\section*{Premises and conventions}

Take two copies of one cubic lattice with a lattice point in common, and turn the second copy about an axis through that point. The points that then belong to both copies form the coincidence site lattice (CSL). Ranganathan's generating function states which rotations make the CSL three-dimensional and what fraction of the lattice points it contains. The derivation rests on three premises.

\paragraph{Premise 1: the lattices.} Both copies are infinite and unstrained, with the same cube edge $a$, which is the unit of length. Vectors are columns of components along the cube axes of the first copy, and the common point is the origin. The simple cubic (sc) lattice $P$ consists of all vectors $\mathbf w$ with integer components $w_1,w_2,w_3$. The body-centred cubic (bcc) lattice $B$ consists of the vectors $\mathbf w/2$ whose three integers are all even or all odd. The face-centred cubic (fcc) lattice $F$ consists of the vectors $\mathbf w/2$ whose three integers have an even sum. The primitive cells of $P$, $B$ and $F$ have volumes $1$, $1/2$ and $1/4$. Let $\Lambda$ stand for any of the three. By these definitions $\Lambda$ is unchanged by a permutation of the components, and
\begin{equation}\label{eq:incl}
P\subseteq\Lambda,\qquad 2\Lambda\subseteq P .
\end{equation}

\paragraph{Premise 2: the rotation.} The second copy is $R\Lambda$, where $R^{T}R=I$ and $\det R=1$, with $I$ the unit matrix. The rotation is active: it turns vectors through the angle $\theta$, in the right-handed sense, about the unit vector $\mathbf u$. The range $0\le\theta\le\pi$ covers all rotations, because a larger angle about $\mathbf u$ is equivalent to an angle in this range about $-\mathbf u$. No translation is added.

\paragraph{Premise 3: the measure of coincidence.} Sums and differences of common points are common points, so the CSL is a subgroup of $\Lambda$. Put two points of $\Lambda$ in the same class when their difference lies in the CSL. The number of classes is the index $\Sigma_\Lambda$:
\begin{equation}\label{eq:def}
C_\Lambda=\Lambda\cap R\Lambda,\qquad \Sigma_\Lambda=[\Lambda:C_\Lambda].
\end{equation}
We call $R$ a coincidence rotation when the index is finite. The index is then the primitive cell volume of $C_\Lambda$ divided by that of $\Lambda$, and one lattice point in $\Sigma_\Lambda$ is a coincidence site. A rotation preserves volumes, so $C_\Lambda$ has the same index in $R\Lambda$ as in $\Lambda$.

\section*{Step 1. Which matrices give a CSL?}

\begin{quote}
\textbf{Predict.} If $R$ is a coincidence rotation, some multiple of each rotated cube edge must end on a point of the unrotated lattice. What kind of numbers must the entries of $R$ be?
\end{quote}

They must be rational. Let $\mathbf e_j$ be one of the three cube edges. It lies in $\Lambda$, so $R\mathbf e_j$ lies in $R\Lambda$. The classes of $R\Lambda$ with respect to $C_\Lambda$ form a group with $\Sigma_\Lambda$ elements. By Lagrange's theorem, any element of that group added to itself $\Sigma_\Lambda$ times gives the zero class. Hence $\Sigma_\Lambda R\mathbf e_j$ lies in $C_\Lambda$, and therefore in $\Lambda$. By \eqref{eq:incl}, the vector $2\Sigma_\Lambda R\mathbf e_j$ has integer components. Since $R\mathbf e_j$ is column $j$ of $R$, all nine entries are rational.

Conversely, let $R$ be rational, and choose a positive integer $m$ for which $mR$ is an integer matrix. Then $mR^{T}$ is an integer matrix too, and for any $\mathbf w$ in $P$
\begin{equation}
m\mathbf w=R\,(mR^{T}\mathbf w)\in RP\subseteq R\Lambda .
\end{equation}
Thus $C_\Lambda$ contains the lattice $mP$, whose cell volume is $m^3$, and the index is at most $4m^3$. For each of the three lattices, the coincidence rotations are the rotations with rational matrices.

\section*{Step 2. From a rational matrix to an axis and an angle}

Split a vector $\mathbf v$ into the part $(\mathbf u\cdot\mathbf v)\mathbf u$ along the axis and the remainder $\mathbf v_\perp$. The rotation leaves the first part unchanged and sends the second to $\cos\theta\,\mathbf v_\perp+\sin\theta\,\mathbf u\times\mathbf v$. Adding the parts gives Rodrigues' formula,
\begin{equation}\label{eq:rod}
R=\cos\theta\,I+(1-\cos\theta)\,\mathbf u\mathbf u^{T}+\sin\theta\,[\mathbf u],
\end{equation}
where $[\mathbf u]$ is the matrix of the cross product, $[\mathbf u]\mathbf v=\mathbf u\times\mathbf v$:
\begin{equation}
[\mathbf u]=\begin{pmatrix}0&-u_3&u_2\\ u_3&0&-u_1\\ -u_2&u_1&0\end{pmatrix}.
\end{equation}

\begin{quote}
\textbf{Predict.} Sums, differences and quotients of rational numbers are rational. Form $R-R^{T}$ and $1+\operatorname{tr}R$. Which function of $\theta$ appears in their quotient?
\end{quote}

The first two terms of \eqref{eq:rod} are symmetric and the third is antisymmetric, so $R-R^{T}=2\sin\theta\,[\mathbf u]$. The traces of $I$, $\mathbf u\mathbf u^{T}$ and $[\mathbf u]$ are $3$, $1$ and $0$, so $1+\operatorname{tr}R=2(1+\cos\theta)$. For $\theta<\pi$ we may divide:
\begin{equation}\label{eq:half}
\frac{R-R^{T}}{1+\operatorname{tr}R}=\frac{\sin\theta}{1+\cos\theta}\,[\mathbf u]=\tan\frac{\theta}{2}\,[\mathbf u].
\end{equation}
If $R$ is rational, \eqref{eq:half} shows that the vector $\tan(\theta/2)\,\mathbf u$ has rational components. For $0<\theta<\pi$ it is not zero. Bring its components to a common denominator, take out the greatest common divisor of the numerators, and reduce the fraction that stands in front. The outcome is
\begin{equation}
\tan\frac{\theta}{2}\,\mathbf u=\frac{y}{x}\,\mathbf n,\qquad \mathbf n=(h,k,l)^{T},
\end{equation}
with integers $h,k,l$ and positive integers $x,y$ that satisfy
\begin{equation}\label{eq:coprime}
\gcd(h,k,l)=1,\qquad \gcd(x,y)=1 .
\end{equation}
The axis is therefore the lattice direction $[hkl]$. Taking the length of both sides gives the angle:
\begin{equation}\label{eq:angle}
\tan\frac{\theta}{2}=\frac{y}{x}\sqrt N,\qquad N=h^2+k^2+l^2 .
\end{equation}

The two end points of the range remain. For $\theta=0$ take $x=1$, $y=0$ and any axis. For $\theta=\pi$, equation \eqref{eq:rod} gives $R+I=2\mathbf u\mathbf u^{T}$. A nonzero column of this matrix is rational and parallel to $\mathbf u$, so the axis is again a lattice direction. We assign $x=0$, $y=1$ to this case and read \eqref{eq:angle} as $\theta=\pi$. With these conventions every coincidence rotation has the form \eqref{eq:angle}.

\section*{Step 3. From the integers back to the matrix}

\begin{quote}
\textbf{Predict.} Now choose any integers that obey \eqref{eq:coprime}, with $x,y\ge0$. Both the unit vector $\mathbf u=\mathbf n/\sqrt N$ and the half-angle tangent contain $\sqrt N$. Does that root survive in $R$? What is the common denominator of the entries?
\end{quote}

With $t=\tan(\theta/2)$, the half-angle formulas are $\cos\theta=(1-t^2)/(1+t^2)$ and $\sin\theta=2t/(1+t^2)$. Insert \eqref{eq:angle}, multiply numerators and denominators by $x^2$, and define
\begin{equation}\label{eq:S}
S=x^2+Ny^2 .
\end{equation}
This gives
\begin{equation}\label{eq:trig}
\cos\theta=\frac{x^2-Ny^2}{S},\qquad 1-\cos\theta=\frac{2Ny^2}{S},\qquad \sin\theta=\frac{2xy\sqrt N}{S},
\end{equation}
and direct substitution shows that these hold for $x=0$, $y=1$ as well. In \eqref{eq:rod}, the factor $N$ in $1-\cos\theta$ cancels the $1/N$ in $\mathbf u\mathbf u^{T}$, and the root in $\sin\theta$ cancels the root in $[\mathbf u]$. Hence
\begin{equation}\label{eq:M}
R=\frac{M}{S},\qquad M=(x^2-Ny^2)\,I+2y^2\,\mathbf n\mathbf n^{T}+2xy\,[\mathbf n].
\end{equation}
The matrix $M$ has integer entries. By Step 1, every rotation of the form \eqref{eq:angle} is therefore a coincidence rotation.

To write out the entries, put $p=yh$, $q=yk$ and $r=yl$. Then $S=x^2+p^2+q^2+r^2$, and
\begin{equation}\label{eq:entries}
M=\begin{pmatrix}
x^2+p^2-q^2-r^2&2(pq-xr)&2(pr+xq)\\
2(pq+xr)&x^2-p^2+q^2-r^2&2(qr-xp)\\
2(pr-xq)&2(qr+xp)&x^2-p^2-q^2+r^2
\end{pmatrix}.
\end{equation}
The first condition in \eqref{eq:coprime} makes $y$ the greatest common divisor of $p,q,r$. The second says that $y$ shares no factor with $x$. Together they give
\begin{equation}\label{eq:prim}
\gcd(x,p,q,r)=1 .
\end{equation}

\section*{Step 4. Reducing the denominator}

\begin{quote}
\textbf{Predict.} Could $S$ itself be the index? Try a quarter turn about $[100]$ and a third of a turn about $[111]$. Both map a cubic lattice onto itself.
\end{quote}

Both rotations have index $1$, and both have $x=y=1$. Yet the first has $N=1$ and $S=2$, and the second has $N=3$ and $S=4$. So $S$ is not the index in general. In these two cases the fraction $M/S$ can be reduced, by $2$ and by $4$ respectively. Let $g$ be the greatest common divisor of $S$ and the nine entries of $M$.

\begin{quote}
\textbf{Predict.} Can $g$ contain an odd prime? Look for sums and differences of $S$ and the diagonal entries in \eqref{eq:entries} that isolate a single square.
\end{quote}

There are four such combinations:
\begin{equation}\label{eq:four}
\begin{aligned}
S+M_{11}+M_{22}+M_{33}&=4x^2, & S+M_{11}-M_{22}-M_{33}&=4p^2,\\
S-M_{11}+M_{22}-M_{33}&=4q^2, & S-M_{11}-M_{22}+M_{33}&=4r^2 .
\end{aligned}
\end{equation}
The number $g$ divides each left side, so it divides the greatest common divisor of the right sides. By \eqref{eq:prim} no prime divides all four squares, and that greatest common divisor is $4$. Thus $g$ is $1$, $2$ or $4$, and no odd prime cancels.

Which of the three occurs depends on how many of $x,p,q,r$ are odd. At least one is odd, by \eqref{eq:prim}. An even square is a multiple of $4$. An odd square, $(2m+1)^2=4m(m+1)+1$, leaves the remainder $1$ on division by $8$, because $m(m+1)$ is even.

\begin{quote}
\textbf{Predict.} Work through the cases of one, two, three and four odd numbers. Is a factor of $2$ ever left in $S/g$?
\end{quote}

\begin{itemize}
\item \emph{One or three are odd.} Then $S$ is odd, and $g=1$.
\item \emph{Two are odd.} Then $S\equiv2\pmod 4$, which excludes $g=4$. Each diagonal entry of $M$ contains two odd squares and is even, and each off-diagonal entry has an explicit factor $2$. Hence $g=2$, and $S/2$ is odd.
\item \emph{All four are odd.} Then $S\equiv4\pmod 8$. Each diagonal entry contains two odd squares with a plus sign and two with a minus sign, so it is a multiple of $8$. Each off-diagonal entry is twice the sum or difference of two odd numbers, so it is a multiple of $4$. Hence $g=4$, and $S/4$ is odd.
\end{itemize}

In each case $g$ is the largest power of $2$ that divides $S$. The rotation in lowest terms is
\begin{equation}\label{eq:A}
R=\frac{A}{D},\qquad A=\frac{M}{g},\qquad D=\frac{S}{g},\qquad D\ \text{odd}.
\end{equation}
The conditions on $R$ in Premise 2 become
\begin{equation}\label{eq:orth}
A^{T}A=AA^{T}=D^2I,\qquad \det A=D^3 .
\end{equation}
The nine entries of $A$ have no common prime factor. Such a prime would divide the sum of the squares in a column, which is $D^2$, and so it would divide $D$, contrary to the definition of $g$.

\section*{Step 5. The index for the simple cubic lattice}

So far $D$ is a denominator, whereas $\Sigma_P$ counts classes of lattice points. Step 1 with $m=D$ shows that $C_P$ contains $DP$, which has index $D^3$ in $P$. Therefore $\Sigma_P$ divides $D^3$.

\begin{quote}
\textbf{Predict.} A point $\mathbf w$ of $P$ is a coincidence site when $R^{T}\mathbf w$ lies in $P$, that is, when all three components of $A^{T}\mathbf w$ are multiples of $D$. Do these three conditions make the index $D^3$, $D^2$ or $D$?
\end{quote}

The answer follows from the theorem of the Smith normal form. It states that a nonsingular integer $3\times3$ matrix $A$ can be written as
\begin{equation}\label{eq:smith}
A=U\operatorname{diag}(d_1,d_2,d_3)\,V,
\end{equation}
where $U$ and $V$ are integer matrices of determinant $\pm1$, and the $d_i$ are positive integers, each dividing the next. The theorem also fixes their values: $d_1$ is the greatest common divisor of the entries of $A$, the product $d_1d_2$ is the greatest common divisor of its $2\times2$ minors, and $d_1d_2d_3=|\det A|$.

Step 4 gives $d_1=1$. The $2\times2$ minors are, apart from sign, the entries of the cofactor matrix. Equation \eqref{eq:orth} gives $A^{-1}=A^{T}/D^2$, so
\begin{equation}\label{eq:cof}
\operatorname{cof}A=(\det A)\,(A^{-1})^{T}=D^3\,\frac{A}{D^2}=DA .
\end{equation}
The entries of $A$ have greatest common divisor $1$, so those of $DA$ have greatest common divisor $D$. Hence $d_1d_2=D$. Finally $d_1d_2d_3=D^3$, and the three numbers are $1$, $D$ and $D^2$. Dividing \eqref{eq:smith} by $D$ gives
\begin{equation}\label{eq:Rsmith}
R=U\operatorname{diag}(1/D,\,1,\,D)\,V .
\end{equation}

\begin{quote}
\textbf{Predict.} Call the columns of $U$ $\mathbf b_1,\mathbf b_2,\mathbf b_3$. Use them to write a basis of $P$, a basis of $RP$ and a basis of the intersection.
\end{quote}

An integer matrix of determinant $\pm1$ has an integer inverse, so it maps $P$ onto itself. From $UP=P$ it follows that $\mathbf b_1,\mathbf b_2,\mathbf b_3$ form a basis of $P$. From $VP=P$ and \eqref{eq:Rsmith} it follows that $\mathbf b_1/D$, $\mathbf b_2$, $D\mathbf b_3$ form a basis of $RP$. The two lattices are now described along the same three directions, and they can be compared one direction at a time.

The point $\alpha_1\mathbf b_1+\alpha_2\mathbf b_2+\alpha_3\mathbf b_3$ lies in $P$ when $\alpha_1,\alpha_2,\alpha_3$ are integers. It lies in $RP$ when $D\alpha_1$, $\alpha_2$ and $\alpha_3/D$ are integers. It lies in both when $\alpha_1$ and $\alpha_2$ are integers and $\alpha_3$ is a multiple of $D$. So $\mathbf b_1$, $\mathbf b_2$, $D\mathbf b_3$ form a basis of $C_P$, and
\begin{equation}\label{eq:sc}
\Sigma_P=\frac{|\det(\mathbf b_1,\mathbf b_2,D\mathbf b_3)|}{|\det(\mathbf b_1,\mathbf b_2,\mathbf b_3)|}=D .
\end{equation}
The three divisibility conditions amount to a single one, the condition on $\alpha_3$.

\section*{Step 6. The centred lattices}

\begin{quote}
\textbf{Predict.} Centring adds points with half-integer components, and these could create new coincidences or fail to coincide. Which property of $D$ might keep the index unchanged?
\end{quote}

The property is that $D$ is odd. Consider first what it implies for $A$. By \eqref{eq:orth}, the squares of the three entries in any row or column add up to $D^2\equiv1\pmod4$. Modulo $4$, a sum of three squares equals the number of odd terms. Each row and each column therefore has one odd entry and two even ones. The odd entries mark out a permutation matrix $\Pi$, and
\begin{equation}\label{eq:perm}
A=\Pi+2E
\end{equation}
with an integer matrix $E$. For $\mathbf v$ in $\Lambda$ this gives $A^{T}\mathbf v=\Pi^{T}\mathbf v+E^{T}(2\mathbf v)$. The first term lies in $\Lambda$ by Premise 1, and the second lies in $P$ by \eqref{eq:incl}. Thus $A^{T}\mathbf v$ lies in $\Lambda$. Since $RA^{T}=DI$, we obtain
\begin{equation}\label{eq:Dv}
D\mathbf v=R\,(A^{T}\mathbf v)\in C_\Lambda\qquad\text{for every }\mathbf v\in\Lambda .
\end{equation}

\begin{quote}
\textbf{Predict.} To prove $\Sigma_\Lambda=\Sigma_P$, show that centring neither adds a class nor merges two classes. How can the identity $\mathbf v=D\mathbf v-(D-1)\mathbf v$ serve for both?
\end{quote}

\emph{No class is added.} Take any $\mathbf v$ in $\Lambda$. By \eqref{eq:Dv}, it differs from $-(D-1)\mathbf v$ by a vector of $C_\Lambda$, so the two points belong to the same class. Because $D-1$ is even, $-(D-1)\mathbf v$ is an integer multiple of $2\mathbf v$ and lies in $P$. Every class of $\Lambda$ thus contains a point of $P$.

\emph{No classes merge.} Suppose that two points of $P$ have a difference $\mathbf w$ that lies in $C_\Lambda$. Then $\mathbf z=R^{T}\mathbf w$ lies in $\Lambda$, so $2\mathbf z$ lies in $P$. The vector $D\mathbf z=A^{T}\mathbf w$ also lies in $P$, because $A$ and $\mathbf w$ have integer entries. Consequently
\begin{equation}
\mathbf z=D\mathbf z-\frac{D-1}{2}\,(2\mathbf z)\in P .
\end{equation}
Hence $\mathbf w=R\mathbf z$ lies in $RP$, and so in $C_P$. The two points already belonged to the same class of $P$. In the other direction, $C_P$ is contained in $C_\Lambda$, so points in one class of $P$ stay in one class of $\Lambda$.

The classes of $P$ with respect to $C_P$ therefore correspond one to one with the classes of $\Lambda$ with respect to $C_\Lambda$. With \eqref{eq:sc}, this gives $\Sigma_\Lambda=D$ for all three lattices.

\section*{The generating function}

Under Premises 1 to 3, the coincidence rotations of a cubic lattice are the rotations about lattice directions $[hkl]$, with $\gcd(h,k,l)=1$, through the angles generated by coprime non-negative integers $x$ and $y$ as follows. The index is the same for sc, fcc and bcc:
\begin{equation}\label{eq:result}
\boxed{\;\tan\frac{\theta}{2}=\frac{y}{x}\sqrt N,\qquad \Sigma=\frac{x^2+Ny^2}{g},\qquad N=h^2+k^2+l^2\;}
\end{equation}
Here $g$ is the largest power of $2$ that divides $x^2+Ny^2$. It equals $1$, $2$ or $4$, and $\Sigma$ is odd. By Premise 3, the primitive cell of the CSL has the volume $\Sigma a^3$ for sc, $\Sigma a^3/2$ for bcc and $\Sigma a^3/4$ for fcc.

\begin{quote}
\textbf{Predict.} Is the condition $\gcd(h,k,l)=1$ needed? Describe the quarter turn about a cube edge with the axis written as $[300]$.
\end{quote}

With $N=9$, the coprime pair $x=3$, $y=1$ gives $\tan(\theta/2)=1$, as required. The odd part of $x^2+Ny^2$ is then $9$, although the index is $1$. The four integers $x,p,q,r$ now share the factor $3$, so \eqref{eq:prim} is violated and the argument from \eqref{eq:four} no longer applies. The axis must be reduced before \eqref{eq:result} is used.

\begin{quote}
\textbf{Predict.} What fraction of the reciprocal lattice nodes do the two crystals share?
\end{quote}

Define the reciprocal lattice $\Lambda^*$, without a factor $2\pi$, as the set of vectors whose scalar product with every vector of $\Lambda$ is an integer. Since $\Lambda$ contains the cube edges, these vectors have integer components, and $P^*=P$. The body-centring vector requires an even sum of the components, so $B^*=2F$. The face-centring vectors require an even sum for each pair of components, so all three have the same parity and $F^*=2B$. A rotation preserves scalar products, so $(R\Lambda)^*=R\Lambda^*$. The two reciprocal lattices are thus cubic lattices related by the same $R$. A common scale factor does not change an index, and the shared fraction of nodes is again $1/\Sigma$.

\section*{Illustration: $\Sigma9$ about $[110]$ in silicon}

Silicon has the diamond structure (space group 227, as listed with the compiled values of Wing, 2021). This structure consists of two sets of atoms, one on the fcc lattice $F$ and one on $F+\tfrac14(1,1,1)^{T}$. Take two ideal crystals, related by a rotation about a $[110]$ axis through an atom of the first set. Lengths are given in terms of the cube edge $a$.

\begin{quote}
\textbf{Predict.} For this axis $N=2$. Which coprime pairs $(x,y)$ give $\Sigma=9$, and which of them has the smaller angle?
\end{quote}

Here $r=0$ is even, so $g$ is $1$ or $2$. The equation $x^2+2y^2=9$ has the non-negative solutions $(3,0)$ and $(1,2)$, and $x^2+2y^2=2\cdot9$ has $(0,3)$ and $(4,1)$. The coprime pairs are $(1,2)$, with $\theta=141.06^\circ$, and $(4,1)$, which has the smaller angle. For $x=4$ and $y=1$, equation \eqref{eq:result} gives
\begin{equation}
\tan\frac{\theta}{2}=\frac{\sqrt2}{4}=0.3536,\qquad \theta=38.94^\circ,\qquad \Sigma=\frac{18}{2}=9.
\end{equation}
Two of the integers $(x,p,q,r)=(4,1,1,0)$ are odd, in agreement with $g=2$. Equations \eqref{eq:M} and \eqref{eq:A} give
\begin{equation}\label{eq:R9}
R=\frac{A}{9},\qquad A=\begin{pmatrix}8&1&4\\ 1&8&-4\\ -4&4&7\end{pmatrix}.
\end{equation}
Each row and each column has one odd entry, as \eqref{eq:perm} requires.

The index $\Sigma$ is plotted against $\theta$ for all rotations about $[110]$ with $\theta>0$ and $\Sigma\le33$; it jumps irregularly from one angle to the next, and $\Sigma=9$ occurs at the marked angle of $38.94^\circ$ and again at $141.06^\circ$. The curves are $\Sigma=Ny^2/[g\sin^2(\theta/2)]$, which follows from \eqref{eq:trig}, for $N=2$, $y=1$ and the two values of $g$, and they give an index only at the discrete angles where $x$ is an integer of the matching parity. No point lies below the lower curve, so a small nonzero angle requires a large index.

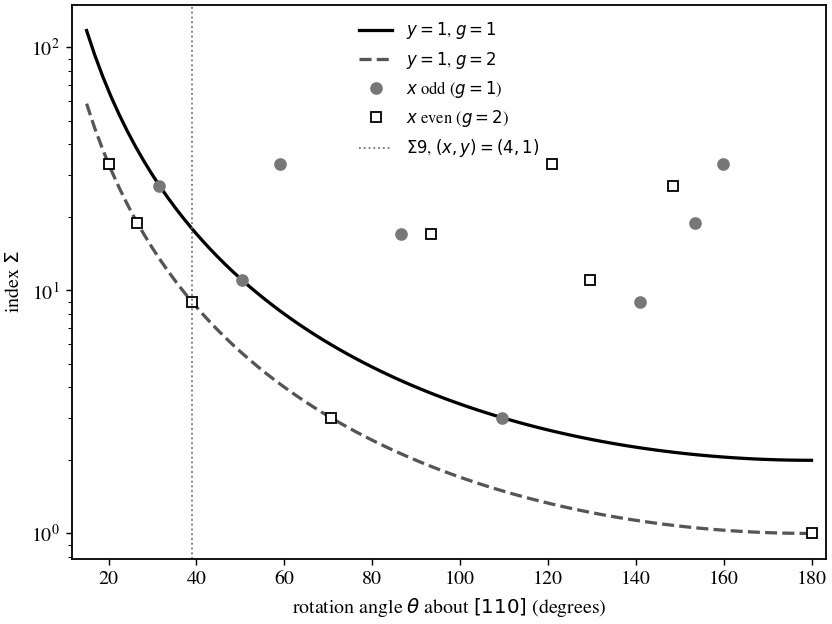

\begin{quote}
\textbf{Predict.} Step 5 reduced three divisibility conditions to one. Find that condition for this matrix, and use it to count the classes of $F$.
\end{quote}

Multiplying out and collecting multiples of $9$ gives
\begin{equation}\label{eq:f}
A^{T}\mathbf w=f\begin{pmatrix}-1\\ 1\\ 4\end{pmatrix}+9\begin{pmatrix}w_1\\ w_2\\ -w_3\end{pmatrix},\qquad f=w_1-w_2+4w_3 .
\end{equation}
So $\mathbf w'=A^{T}\mathbf w/9$, which is the vector $\mathbf w$ referred to the axes of the second crystal, has integer components when $f$ is a multiple of $9$, and not otherwise. By \eqref{eq:perm}, and because $9$ is odd, the components of $\mathbf w'$ then have the parities of those of $\mathbf w$ in permuted order. An even sum stays even. A point $\mathbf w/2$ of $F$ is therefore a coincidence site when $f\equiv0\pmod9$, and the remainder of $f$ labels its class. The multiples of $\tfrac12(1,-1,0)^{T}$ have $f=0,2,4,\dots$ and run through all nine remainders. This direct count confirms $\Sigma_F=9$.

Three vectors of $F$ that satisfy the condition are
\begin{equation}
\mathbf c_1=\tfrac12(1,1,0)^{T},\qquad \mathbf c_2=\tfrac12(1,-1,4)^{T},\qquad \mathbf c_3=\tfrac12(-1,2,3)^{T}.
\end{equation}
Their determinant gives a cell volume of $2.25\,a^3$. This equals $\Sigma a^3/4$, so they form a primitive basis of the CSL. The vectors $\mathbf c_1$, $\mathbf c_2$ and $2\mathbf c_3-\mathbf c_1-\mathbf c_2=(-2,2,1)^{T}$ are mutually perpendicular, with lengths $0.707\,a$, $2.12\,a$ and $3\,a$. Half their sum is $\mathbf c_3$, so they span a body-centred cell of the CSL.

The same condition on $f$ selects the shared reciprocal lattice nodes, because indices of equal parity keep equal parity. For example, the node $\bar311$ of the first crystal has $f=0$, and \eqref{eq:f} shows that it coincides with the node $\bar31\bar1$ of the second.

\begin{quote}
\textbf{Predict.} One lattice point in nine is shared. Is one silicon atom in nine shared as well?
\end{quote}

Write the atomic positions as $\mathbf w/4$. Atoms of the first set have three even integers. Atoms of the second set have three odd integers whose sum is $3$ modulo $4$. Since passing from $\mathbf w$ to an integer $\mathbf w'$ permutes the parities, an atom of one set cannot coincide with an atom of the other. The first set is $F$ itself, so one in nine of its atoms is shared. For an atom of the second set, adding the components of $9\mathbf w'=A^{T}\mathbf w$ gives
\begin{equation}
9(w_1'+w_2'+w_3')=13w_1+5w_2+7w_3\equiv(w_1+w_2+w_3)+2w_3\equiv1\pmod4 ,
\end{equation}
where the last step uses that $w_3$ is odd. Because $9\equiv1\pmod4$, the sum of the components of $\mathbf w'$ is $1$ modulo $4$, whereas an atom of the second set needs $3$. No atom of the second set is shared. For the rotation by $38.94^\circ$ about $[110]$ through an atom, the two silicon crystals therefore share the fraction $1/\Sigma$ of their lattice points, or 11.1\,\%, and the fraction $1/(2\Sigma)$ of their atomic sites, or 5.56\,\%.